# Solution key: current crowding under a chromium Schottky source

**Problem.** An amorphous silicon transistor with an electron channel has a chromium source that overlaps the channel. The source is modelled as a reverse-biased Schottky barrier. Find the current per width $i_0$ that the source passes when the voltage at its edge is $V_0$. Then find how $i_0$ depends on $V_0$ for a saturated barrier and for a space-charge-limited contact.

**Conventions and premises.**

- The coordinate $x$ runs from the source edge, $x=0$, into the overlap. The overlap is treated as unbounded.
- $V(x)\ge 0$ is the channel potential minus the potential of the metal, which is an equipotential.
- $i(x)$ is the conventional current per width in the channel, counted positive towards $+x$, and $i_0=i(0)$.
- $J(V)$ is the conventional current density from channel to metal. It depends on the local $V$ alone, with $J(0)=0$ and $J>0$ for $V>0$.
- The channel sheet resistance $R_\mathrm{sh}$ is constant, and the state is steady.

The barrier law, with ideality factor 1 and no barrier lowering, is

$$J(V)=J_0\left(1-e^{-V/V_T}\right),\qquad V_T=\frac{k_BT}{q}.$$

**Data.** The temperature is 300 K and the edge voltage is 1 V. The model uses an assumed saturation current density $J_0$ of 1 A/cm² and an assumed sheet resistance of 5 × 10⁶ Ω per square. The thermal voltage is then $V_T$ = 0.0259 V.

## Rejected attempt (wrong)

The zero-bias specific contact resistance is

$$\rho_c=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}=\frac{V_T}{J_0},$$

and the linear transfer length is

$$L_T=\sqrt{\frac{\rho_c}{R_\mathrm{sh}}}=\sqrt{\frac{V_T}{J_0R_\mathrm{sh}}}.$$

The current is taken as the density at the edge times this length:

$$i_\mathrm{wrong}=J(V_0)\,L_T=\sqrt{\frac{J_0V_T}{R_\mathrm{sh}}}\left(1-e^{-V_0/V_T}\right).$$

With the data, $L_T$ = 0.719 µm and $i_\mathrm{wrong}$ = 0.00719 A/m. **This answer is wrong.**

## The symptom

The attempt gives the current that the edge density would deliver over a length $L_T$. This length belongs to an ohmic profile, in which the density falls to $1/e$ of its edge value at $x=L_T$. The attempt's own numbers contradict such a decay.

The channel current falls with $x$, so it is nowhere larger than its edge value. If the edge current were $i_\mathrm{wrong}$, the voltage drop along the channel between $x=0$ and $x=L_T$ would therefore be at most

$$R_\mathrm{sh}\,i_\mathrm{wrong}\,L_T=V_T\left(1-e^{-V_0/V_T}\right),$$

which is 0.0259 V. At least 0.974 V would then remain across the barrier at $x=L_T$, and $J$ there would differ from its edge value by less than 1 %, instead of having fallen to the fraction $1/e$ that the ohmic profile requires.

## The faulty line

The fault is $i=J(V_0)L_T$. This line belongs to the ohmic law $J=V/\rho_c$, for which $V=V_0e^{-x/L_T}$ and

$$\int_0^\infty J\,dx=\frac{V_0}{\rho_c}\int_0^\infty e^{-x/L_T}\,dx=J(V_0)L_T.$$

Both the exponential profile and the proportionality of $J$ to $V$ were used. The barrier law supplies neither at $V_0$.

## Correct solution

**Step 1: local equations.** Ohm's law in the channel and conservation of charge give

$$\frac{dV}{dx}=-R_\mathrm{sh}\,i,\qquad \frac{di}{dx}=-J(V).$$

**Step 2: eliminate $x$.** Dividing the second equation by the first gives

$$i\,\frac{di}{dV}=\frac{J(V)}{R_\mathrm{sh}}.$$

**Step 3: condition deep in the overlap.** If $V$ tended to a positive value, $J$ would stay positive and its integral over the unbounded overlap would diverge. Hence $V\to0$. If $i$ tended to a positive value, $V$ would fall without limit. Hence $i\to0$ as well.

**Step 4: integrate** from $V=0$, $i=0$ to the edge, and take the positive root:

$$\boxed{\,i_0=\sqrt{\frac{2}{R_\mathrm{sh}}\int_0^{V_0}J(V)\,dV}\,}$$

**Step 5: insert the barrier law.**

$$i_0=\sqrt{\frac{2J_0}{R_\mathrm{sh}}\left[V_0-V_T\left(1-e^{-V_0/V_T}\right)\right]}$$

With the data, $i_0$ = 0.0624 A/m.

**Step 6: saturated barrier.** For $V_0\gg V_T$ the bracket tends to $V_0$ in ratio, so

$$i_0\to\sqrt{\frac{2J_0V_0}{R_\mathrm{sh}}}\propto V_0^{1/2}.$$

The same expression follows from the step law $J=J_0$ for $V>0$. Its profile is $V=V_0(1-x/d)^2$ up to $x=d=\sqrt{2V_0/(R_\mathrm{sh}J_0)}$, and zero beyond. The collected current $J_0d$ agrees with the square root. With the data this limit gives 0.0632 A/m, which is 1.32 % above the result of Step 5.

Step 6 is illustrated by the current per width plotted against the edge voltage $V_0$ on logarithmic axes, with the temperature held at 300 K, $J_0$ at 1 A/cm² and $R_\mathrm{sh}$ at 5 × 10⁶ Ω per square. The result of Step 5 lies below the square-root limit at small $V_0$ and joins it for $V_0\gg V_T$. The rejected attempt agrees with the correct current only well below $V_T$ and levels off above it.

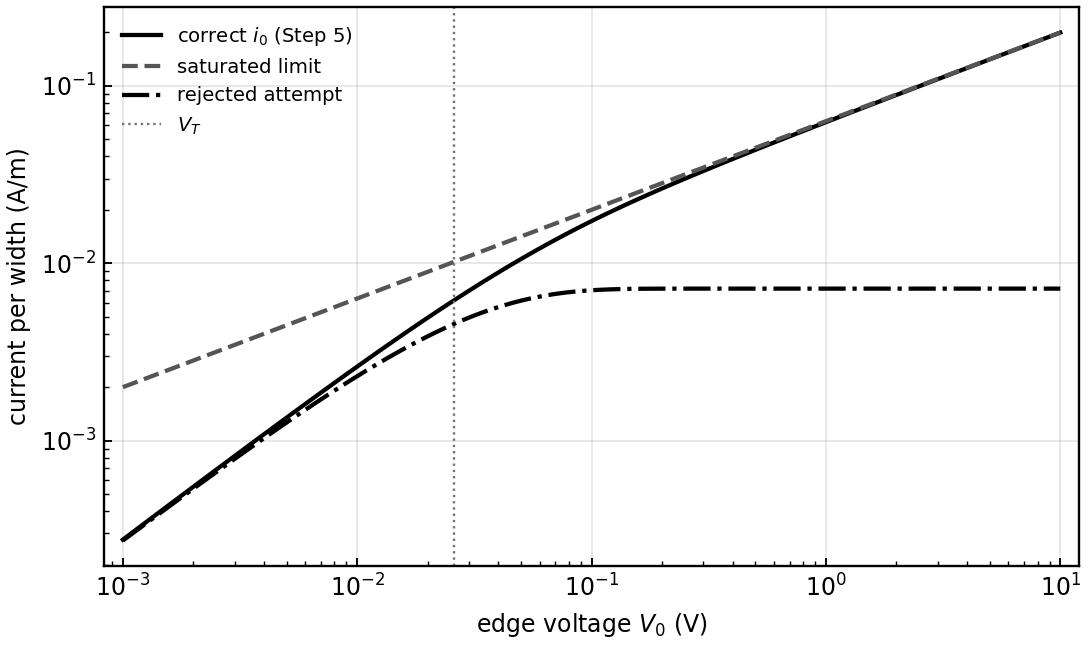

**Step 7: space-charge-limited contact.** For $J=\kappa V^2$ with constant $\kappa$,

$$i_0=\sqrt{\frac{2\kappa}{3R_\mathrm{sh}}}\;V_0^{3/2}.$$

The profile is $V=V_0/(1+x/\ell)^2$ with $\ell=\sqrt{6/(\kappa R_\mathrm{sh}V_0)}$. Integrating $\kappa V^2$ over $x$ gives $\kappa V_0^2\ell/3$, which equals the same current. The rejected method has no finite answer here: $dJ/dV=0$ at $V=0$, so $\rho_c$ and $L_T$ diverge.

## Size of the error

| Quantity | Rejected attempt | Correct solution |
|---|---|---|
| Current per width (A/m) | 0.00719 | 0.0624 |
| Contact resistance times width, $V_0/i$ (Ω m) | 139 | 16.0 |

The attempt understates the current by 88.5 %. The correct current is larger by the factor 8.68. With $u_0=V_0/V_T$ this factor is

$$\frac{i_0}{i_\mathrm{wrong}}=\frac{\sqrt{2\left(u_0-1+e^{-u_0}\right)}}{1-e^{-u_0}}.$$

For small $u_0$ it is $1+u_0/3$ to first order, so the two answers merge in the ohmic limit. For large $u_0$ it grows as $\sqrt{2u_0}$, because the attempt saturates at $J_0L_T$ while the correct current keeps rising.

The voltage reaches deeper into the overlap than $L_T$. From $dx=-dV/(R_\mathrm{sh}i)$, the depth at which $V$ has fallen to $V_T$ is

$$x_1=L_T\int_1^{u_0}\frac{du}{\sqrt{2\left(u-1+e^{-u}\right)}},$$

which is 5.83 µm, or 8.10 times $L_T$.

**A partial repair that also fails.** Replacing the zero-bias $\rho_c$ by the chord value $V_0/J(V_0)$ gives $i_\mathrm{chord}=\sqrt{V_0J(V_0)/R_\mathrm{sh}}$. For $J=\kappa V^m$ with $m\ge0$, taken at $V>0$,

$$\frac{i_0}{i_\mathrm{chord}}=\sqrt{\frac{2}{m+1}}.$$

The power of $V_0$ is now right, but the prefactor is not. The correct current is $\sqrt2$ times the chord value for the saturated barrier ($m=0$) and $\sqrt{2/3}$ times it for the space-charge-limited contact ($m=2$). The two agree for $m=1$, the ohmic contact.